# Fixed and composition-dependent ECI for strain-dominated Ga$_{1-x}$In$_x$N

## Conventions and the strain model

I label the $N$ cation sites by $i$, with $\sigma_i=+1$ for In and $\sigma_i=-1$ for Ga. The mean is $s=\frac1N\sum_i\sigma_i=2x-1$. A cluster $b$ is a set of $n_b$ distinct sites, and each set is counted once. The fixed-basis expansion, with effective cluster interactions (ECI) $J_b$ that do not depend on composition, is

$$E(\sigma)=\sum_b J_b\prod_{i\in b}\sigma_i .$$

The composition-dependent form measures each occupation from the mean, $\delta\sigma_i=\sigma_i-s$:

$$E(\sigma)=\sum_a J_a(s)\prod_{i\in a}\delta\sigma_i .$$

For the strain I take a model in which all cations share one lattice parameter $\ell$. A Ga site prefers $\ell_0$, an In site prefers $\ell_0+\Delta$, and each site costs $\frac12\kappa(\ell-\ell_i)^2$, where $\ell_i$ is its preferred value. Minimising over $\ell$ gives $\ell=\ell_0+x\Delta$. The remaining energy is

$$E_{\rm str}=\frac{N\kappa\Delta^2}{2}\left[x(1-x)^2+(1-x)x^2\right]=NWx(1-x),\qquad W=\frac{\kappa\Delta^2}{2}.$$

It depends on how many In atoms there are, and not on where they sit.

## What I want to show

1. The two sets of ECI are related by
$$J_a(s)=\sum_{b\supseteq a}J_b\,s^{\,n_b-n_a},\qquad J_b=\sum_{a\supseteq b}J_a(s)\,(-s)^{\,n_a-n_b}.$$
2. In the fixed basis, $NWx(1-x)$ has the constant $J_\emptyset=(N-1)W/4$ and the same ECI, $-W/(2N)$, for every pair at any distance. All its other ECI vanish.
3. If this expansion is cut at a fixed range and $N\to\infty$, the largest error per site over all configurations does not go to zero when $W\neq0$.

## Derivation A: substitution and slabs

**Renormalisation.** I put $\sigma_i=s+\delta\sigma_i$ into one cluster product. Each site of $b$ contributes either $\delta\sigma_i$ or $s$. Calling $a$ the subset that contributes $\delta\sigma_i$, I get

$$\prod_{i\in b}(s+\delta\sigma_i)=\sum_{a\subseteq b}s^{\,n_b-n_a}\prod_{i\in a}\delta\sigma_i .$$

Multiplying by $J_b$, summing over $b$ and collecting the terms with the same $a$ gives the first relation. Writing $\delta\sigma_i=\sigma_i+(-s)$ and repeating the expansion gives the inverse.

**The strain term.** Since $x(1-x)=(1-s^2)/4$ and $\sigma_i^2=1$,

$$NWx(1-x)=\frac{NW}{4}-\frac{W}{4N}\Big(\sum_i\sigma_i\Big)^2=\frac{(N-1)W}{4}-\frac{W}{2N}\sum_{i<j}\sigma_i\sigma_j .$$

The square contains $N$ diagonal terms and each pair twice. This is statement 2.

As a check, I renormalise these ECI. The constant becomes $J_\emptyset(s)=(N-1)W(1-s^2)/4$, and the pair ECI stays at $-W/(2N)$. The point ECI is the same on all sites, so its term vanishes with $\sum_i\delta\sigma_i=0$. The same sum rule gives

$$\sum_{i<j}\delta\sigma_i\,\delta\sigma_j=-\frac12\sum_i\delta\sigma_i^2=-\frac{N(1-s^2)}{2}.$$

The pairs therefore add $W(1-s^2)/4$, and the total is $NW(1-s^2)/4$, as it must be. At the actual mean composition I can thus move the whole pair sum into the constant. The strain term then needs one composition-dependent coefficient, $NWx(1-x)$, and no pairs.

**No convergence at short range.** I take any translation-invariant fixed-basis model whose clusters have bounded diameter and whose ECI, and constant per site, stay bounded as $N\to\infty$. In a periodic crystal of fixed cross-section I build one In slab holding a fraction $x$ of the sites and one Ga slab holding the rest. I share each cluster energy equally among its sites. Away from the two interfaces, every site has its pure-crystal energy. The number of interface sites stays bounded as the slabs thicken, so the model energy per site obeys

$$e_{\rm slab}\to(1-x)\,e_{\rm GaN}+x\,e_{\rm InN}.$$

Suppose the model reproduces a target $Ng(x)$ within $\varepsilon$ per site for all configurations. Applying this to the slab crystal and to both pure crystals gives, in the limit,

$$\left|g(x)-(1-x)g(0)-xg(1)\right|\le2\varepsilon .$$

For $g=Wx(1-x)$ at $x=\frac12$ this means $\varepsilon\ge|W|/8$. The truncated expansion belongs to this class of models, which proves statement 3. Refitting the short-range ECI does not remove the bound.

## Derivation B: projection and counting

**Renormalisation.** Now I treat $s$ as a number with $|s|<1$ and let the sites be independent, with probability $(1+s\sigma_i)/2$ for $\sigma_i=\pm1$. Then

$$\langle\sigma_i\rangle_s=s,\qquad\langle\delta\sigma_i\rangle_s=0,\qquad\langle\delta\sigma_i^2\rangle_s=\langle\sigma_i\delta\sigma_i\rangle_s=1-s^2 .$$

Products of $\delta\sigma_i$ on different clusters are orthogonal, because some site then occurs in one of them alone and averages to zero. There are $2^N$ such nonzero products, as many as there are configurations, so they form a basis and

$$J_a(s)=\frac{\big\langle E\prod_{i\in a}\delta\sigma_i\big\rangle_s}{(1-s^2)^{n_a}} .$$

I insert the fixed expansion and average site by site. A site in both $a$ and $b$ gives $1-s^2$, a site in $b$ alone gives $s$, and a site in $a$ alone gives zero. Clusters $b\supseteq a$ survive, with weight $s^{\,n_b-n_a}$. This is the first relation, and continuity of the polynomials extends it to $s=\pm1$.

For the inverse I project the composition-dependent form on $\prod_{i\in b}\sigma_i$ with equal probabilities for $\sigma_i=\pm1$, written $\langle\cdot\rangle_0$. A shared site gives $\langle(\sigma_i-s)\sigma_i\rangle_0=1$, a site in $a$ alone gives $-s$, and a site in $b$ alone gives zero. The factor is $(-s)^{\,n_a-n_b}$.

**The strain term.** With $m$ In atoms the energy is $E(m)=Wm(N-m)/N$. I fix the other $N-2$ sites, which hold $m$ In atoms, and project on $\sigma_i\sigma_j$:

$$\frac{E(m+2)-2E(m+1)+E(m)}{4}=\frac14\left(-\frac{2W}{N}\right)=-\frac{W}{2N}.$$

The value does not depend on $m$ or on the distance between $i$ and $j$, so averaging over the other sites leaves it unchanged. Clusters of three or more sites involve third or higher differences of a quadratic, which vanish. The point ECI vanish because $E(m)=E(N-m)$. The product $m(N-m)$ counts unlike pairs, and half of the $N(N-1)/2$ pairs are unlike on average, so $J_\emptyset=\langle E\rangle_0=(N-1)W/4$.

**No convergence at short range.** I keep the constant and the pairs joining each site to $z$ partners within the cutoff. In pure GaN all pair products are $+1$, and there are $Nz/2$ kept pairs. The truncated energy per site is

$$e_{\rm cut}=\frac{(N-1)W}{4N}-\frac{W}{2N}\,\frac z2=\frac{W(N-1-z)}{4N}\;\to\;\frac W4\qquad(N\to\infty,\ z\text{ fixed}).$$

The true strain energy of pure GaN is zero. The error therefore tends to $W/4$ for any fixed cutoff, which proves statement 3 again.

## Numbers for the model

I assume $\kappa=$ 3 eV/Å$^2$ per cation, $\Delta=$ 0.4 Å and $z=$ 12 partners within the cutoff, and I choose a cell of $N=$ 1000 cations. These are model parameters, so the results belong to the model and not to measured Ga$_{1-x}$In$_x$N.

| Quantity | Value |
|---|---|
| $W$ | 240 meV |
| Pair ECI, $-W/(2N)$ | −0.120 meV |
| Fraction of pairs kept, $z/(N-1)$ | 0.0120 |
| Error of the cut expansion in pure GaN, per cation | 59.2 meV |
| Lower bound on the largest error for $N\to\infty$, $\lvert W\rvert/8$ per cation | 30 meV |

Each pair ECI is small compared with $W$, yet dropping the distant pairs costs an energy per cation far larger than one pair ECI.

The plot below shows the error of the cut expansion in pure GaN against $N$ for three fixed values of $z$, with $W=$ 240 meV. The error is zero while all pairs are kept, $N-1\le z$, and then rises towards $W/4$. A longer cutoff moves the rise to larger cells but leaves the limit unchanged.

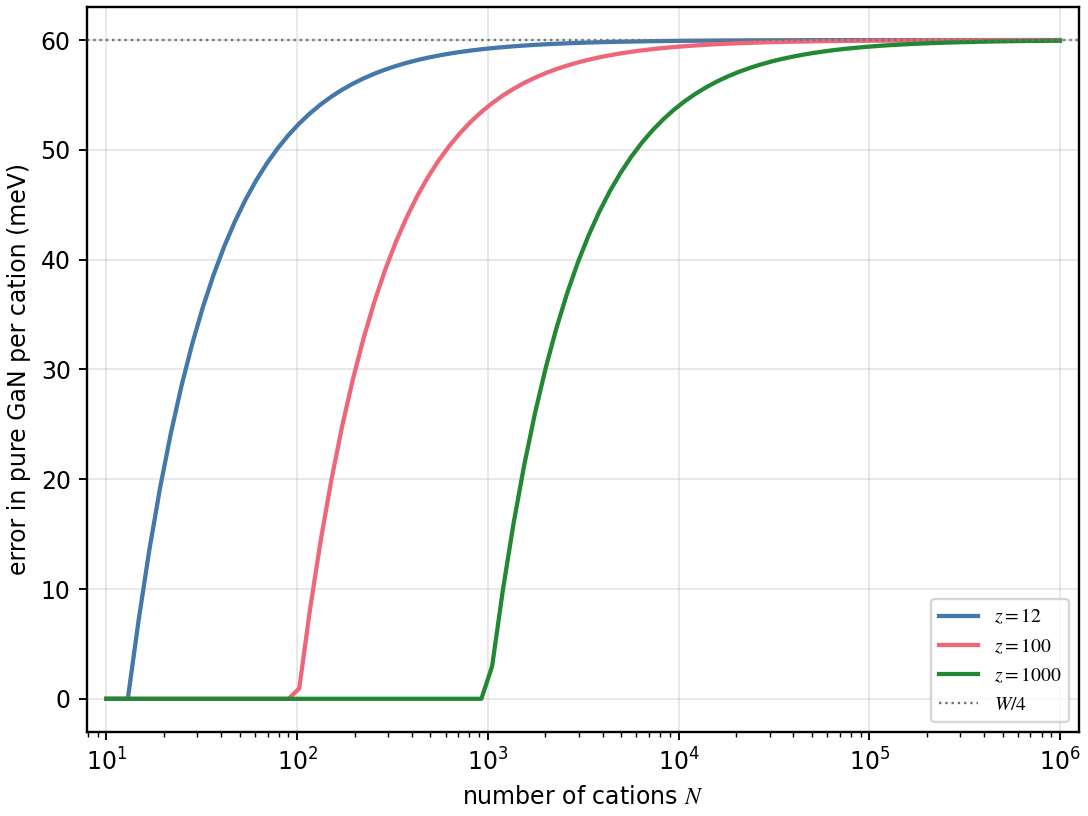

The obstacle is not curvature in composition as such. A short-range pair ECI $J$ with $z$ partners gives a random alloy the average energy $J_\emptyset(s)=J_\emptyset+NzJs^2/2$, which is already quadratic. What a short-range fixed basis cannot represent is a nonlinear energy that every configuration of the same composition shares, slabs included.

## What each route assumes

**Derivation A.** The renormalisation is algebra on a finite set of sites and needs no probabilities. The strain term uses $\sigma_i^2=1$ and $s$ equal to the actual mean. The slab bound needs translation invariance, bounded cluster diameter, bounded ECI and constant per site, and the limit of thick slabs. It covers refitted ECI as well as truncated ones.

**Derivation B.** The projection needs independent sites as a mathematical weight, with $|s|<1$ before the continuation to the end points. It does not assume that the alloy is random. The strain term needs an energy that depends on the In count alone and is quadratic in it. The counting argument needs $z$ fixed as $N\to\infty$, and it covers the truncated expansion with its coefficients unchanged, not a refit.

Both routes take the strain energy from the model with one common lattice parameter and equal stiffness $\kappa$ on all cation sites.